\section*{Mean thickness loss of a subgrid film in one level set}

\subsection*{1. Premises and conventions}

A film has two parallel planar faces a distance $w$ apart. The coordinate $z$ runs along their normal. The faces are parallel to the planes of a uniform grid with nodes
\begin{equation}
z_i = i h, \qquad i \in \mathbb{Z}, \qquad 0 < w < h .
\end{equation}

\begin{itemize}
\item One level-set function $\phi$ describes both faces. It is the signed distance to the nearest face, negative inside the film and positive outside.
\item The nodes store exact values of $\phi$. Between neighbouring nodes $\phi$ is replaced by its linear interpolant $\tilde\phi$.
\item The recovered thickness $T$ is the length of the set of $z$ where $\tilde\phi<0$.
\item The position of the film relative to the grid is random, with uniform probability over one period $h$. Angle brackets denote the mean over this position.
\end{itemize}

The sought quantity is the mean loss $\Lambda = w-\langle T\rangle$.

\subsection*{2. Stored values}

Number the nodes so that $z_0=0$ is the node nearest to the midplane of the film. The midplane then lies at $z=d$, with $d$ uniform on $[-h/2,\,h/2]$.

Inside the film the nearest face is at distance $w/2-|z-d|$; outside it is at distance $|z-d|-w/2$. With the sign convention both cases give
\begin{equation}
\phi(z)=|z-d|-\frac{w}{2},
\qquad
\phi_i=|ih-d|-\frac{w}{2}.
\end{equation}

For $i\neq 0$,
\begin{equation}
|ih-d|\;\ge\; h-\frac h2=\frac h2>\frac w2
\quad\Longrightarrow\quad \phi_i>0 .
\end{equation}
Hence node 0 is the one node that can carry a negative value, and it does so if and only if $|d|<w/2$.

\subsection*{3. Recovered thickness at fixed offset}

\textbf{Film between nodes, $|d|\ge w/2$.} All stored values are non-negative. A linear interpolant between non-negative values is non-negative, so
\begin{equation}
T(d)=0 .
\end{equation}
The film has vanished from the description.

\textbf{Film containing node 0, $|d|<w/2$.} Reflection $z\to -z$ maps $d$ to $-d$ and leaves the grid unchanged, so $T(-d)=T(d)$. Take $0\le d<w/2$. The three relevant values are
\begin{equation}
\phi_0=-\left(\frac w2-d\right),\qquad
\phi_{1}=h-d-\frac w2,\qquad
\phi_{-1}=h+d-\frac w2 .
\end{equation}

In the cell between node 0 and node $\pm1$, at distance $y$ from node 0, the interpolant is $\phi_0+(\phi_{\pm1}-\phi_0)\,y/h$. It vanishes at
\begin{equation}
y_\pm = h\,\frac{-\phi_0}{\phi_{\pm1}-\phi_0}.
\end{equation}
The denominators are $\phi_1-\phi_0=h-2d$ and $\phi_{-1}-\phi_0=h$. Therefore
\begin{equation}
y_-=\frac w2-d,\qquad
y_+=\frac{h\left(\frac w2-d\right)}{h-2d}.
\end{equation}
In all other cells both end values are positive, so they add no length. The recovered thickness is
\begin{equation}
T(d)=y_-+y_+=\left(\frac w2-d\right)\left(1+\frac{h}{h-2d}\right),
\qquad 0\le d<\frac w2 .
\end{equation}

\textbf{Which face moves.} The true lower face is at distance $w/2-d$ from node 0, which equals $y_-$: this face is recovered exactly. The true upper face is at distance $w/2+d$. Its inward displacement is
\begin{equation}
\delta(d)=\frac w2+d-y_+
=\frac{\left(\frac w2+d\right)(h-2d)-h\left(\frac w2-d\right)}{h-2d}
=\frac{d\,(2h-w-2d)}{h-2d}.
\end{equation}
For $0<d<w/2$ we have $2h-w-2d>2(h-w)>0$ and $h-2d>h-w>0$, so $\delta>0$. The cause is the kink of $\phi$ at the midplane: for $d>0$ it lies in the upper cell, where a straight line replaces it. At $d=0$ the kink coincides with a node, $\delta=0$ and $T=w$.

\subsection*{4. Mean over offsets}

The probability density of $d$ is $1/h$. Offsets with $|d|\ge w/2$ contribute zero, and the two signs of $d$ contribute equally:
\begin{equation}
\langle T\rangle=\frac2h\int_0^{w/2}\left(\frac w2-d\right)\left(1+\frac{h}{h-2d}\right)\mathrm{d}d .
\end{equation}

The first term integrates to $w^2/8$. For the second, split the numerator,
\begin{equation}
\frac w2-d=\frac12(h-2d)-\frac12(h-w),
\end{equation}
which gives
\begin{align}
\int_0^{w/2}\frac{h\left(\frac w2-d\right)}{h-2d}\,\mathrm{d}d
&=\frac h2\cdot\frac w2-\frac{h(h-w)}{2}\int_0^{w/2}\frac{\mathrm{d}d}{h-2d}\nonumber\\
&=\frac{hw}{4}-\frac{h(h-w)}{4}\ln\frac{h}{h-w}.
\end{align}
Multiplying both parts by $2/h$ and adding,
\begin{equation}
\boxed{\;\langle T\rangle=\frac{w^2}{4h}+\frac12\left[w-(h-w)\ln\frac{h}{h-w}\right]\;}
\end{equation}
Subtraction from $w$ gives the mean loss:
\begin{equation}
\boxed{\;\Lambda=\frac w2-\frac{w^2}{4h}+\frac{h-w}{2}\ln\frac{h}{h-w}\;}
\end{equation}

\subsection*{5. Two parts of the loss}

The film vanishes with probability $1-w/h$, and then the whole thickness $w$ is lost. Otherwise one face is displaced by $\delta(|d|)$. Thus
\begin{equation}
\Lambda=\underbrace{w\left(1-\frac wh\right)}_{\Lambda_{\rm van}}
+\underbrace{\frac2h\int_0^{w/2}\delta(d)\,\mathrm{d}d}_{\Lambda_{\rm face}} .
\end{equation}
Subtracting $\Lambda_{\rm van}$ from the boxed loss yields
\begin{equation}
\Lambda_{\rm face}=-\frac w2+\frac{3w^2}{4h}+\frac{h-w}{2}\ln\frac{h}{h-w}.
\end{equation}
Both parts are positive for $0<w<h$.

The mean loss $\Lambda/h$ is plotted against $w/h$ together with its two parts; in these units no other parameter remains. Vanishing dominates for thin films, and face displacement overtakes it at $w/h\approx$ 0.71. The total loss does not grow steadily with thickness: it peaks at $w/h\approx$ 0.72 and then falls.

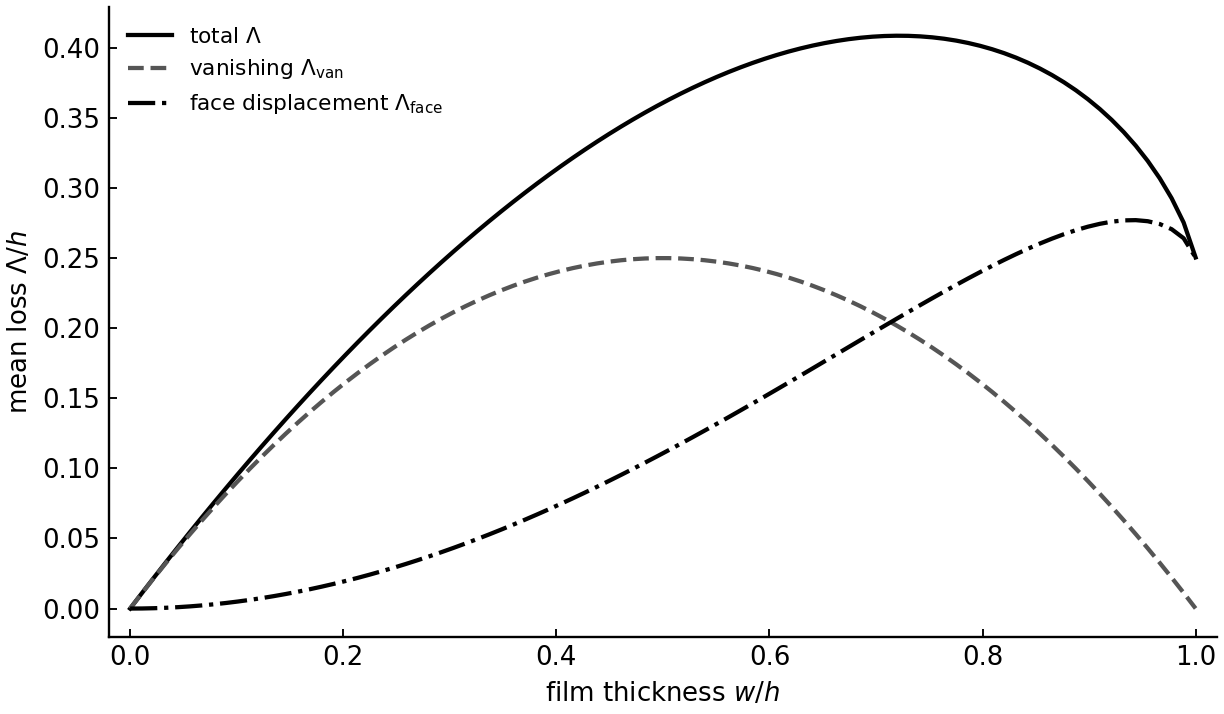

\subsection*{6. Thin-film limit and bounds}

Set $x=w/h$, so $0<x<1$. From $-\ln(1-x)=\sum_{n\ge1}x^n/n$,
\begin{align}
-(1-x)\ln(1-x)
&=x+\sum_{n=2}^{\infty}\left(\frac1n-\frac1{n-1}\right)x^n\nonumber\\
&=x-\sum_{n=2}^{\infty}\frac{x^n}{n(n-1)} .
\end{align}
Inserting this in $\langle T\rangle/h$ and separating the term $n=2$,
\begin{equation}
\frac{\langle T\rangle}{h}=\frac{x^2}{2}+\frac12\sum_{n=3}^{\infty}\frac{x^n}{n(n-1)} .
\end{equation}
All terms of the sum are positive. Since $x^n\le x^3$ for $n\ge3$, with strict inequality for $n>3$, and since the sum $\sum_{n\ge3}1/[n(n-1)]$ telescopes to $1/2$,
\begin{equation}
\frac{w^2}{2h}<\langle T\rangle<\frac{w^2}{2h}+\frac{w^3}{4h^2}.
\end{equation}

Consequences:
\begin{itemize}
\item For $w/h\to0$, $\langle T\rangle\to w^2/(2h)$ to leading order. The recovered fraction $\langle T\rangle/w$ tends to zero, and the relative loss $\Lambda/w$ tends to 1.
\item Dividing the upper bound by $w$ gives $\langle T\rangle/w<x/2+x^2/4<3/4$. The mean loss exceeds $w/4$ for every $w<h$.
\item For $w\to h$ from below, $(h-w)\ln[h/(h-w)]\to0$, so $\langle T\rangle\to 3h/4$ and $\Lambda\to h/4$. Here $\Lambda_{\rm van}\to0$, and the remaining loss comes from the displaced face.
\end{itemize}

\subsection*{7. Illustration: Al$_2$O$_3$ layer}

Take an Al$_2$O$_3$ layer with $w=0.5$~nm on a grid with $h=1$~nm. The calculation is geometric: of the layer, its thickness alone enters.

First a single offset, $d=0.1$~nm. The recovered faces lie $y_-=0.150$~nm below and $y_+=0.188$~nm above node 0, so $T=0.338$~nm. The true upper face lies 0.350 nm above the node.

The means over all offsets are:
\begin{center}
\begin{tabular}{lr}
Quantity & Value \\ \hline
Probability that the layer vanishes, $1-w/h$ & 50 \% \\
Mean recovered thickness $\langle T\rangle$ & 0.139 nm \\
Lower bound $w^2/(2h)$ & 0.125 nm \\
Upper bound $w^2/(2h)+w^3/(4h^2)$ & 0.156 nm \\
Loss by vanishing, $\Lambda_{\rm van}$ & 0.250 nm \\
Loss by face displacement, $\Lambda_{\rm face}$ & 0.111 nm \\
Mean loss $\Lambda$ & 0.361 nm \\
Relative mean loss $\Lambda/w$ & 72.2 \%
\end{tabular}
\end{center}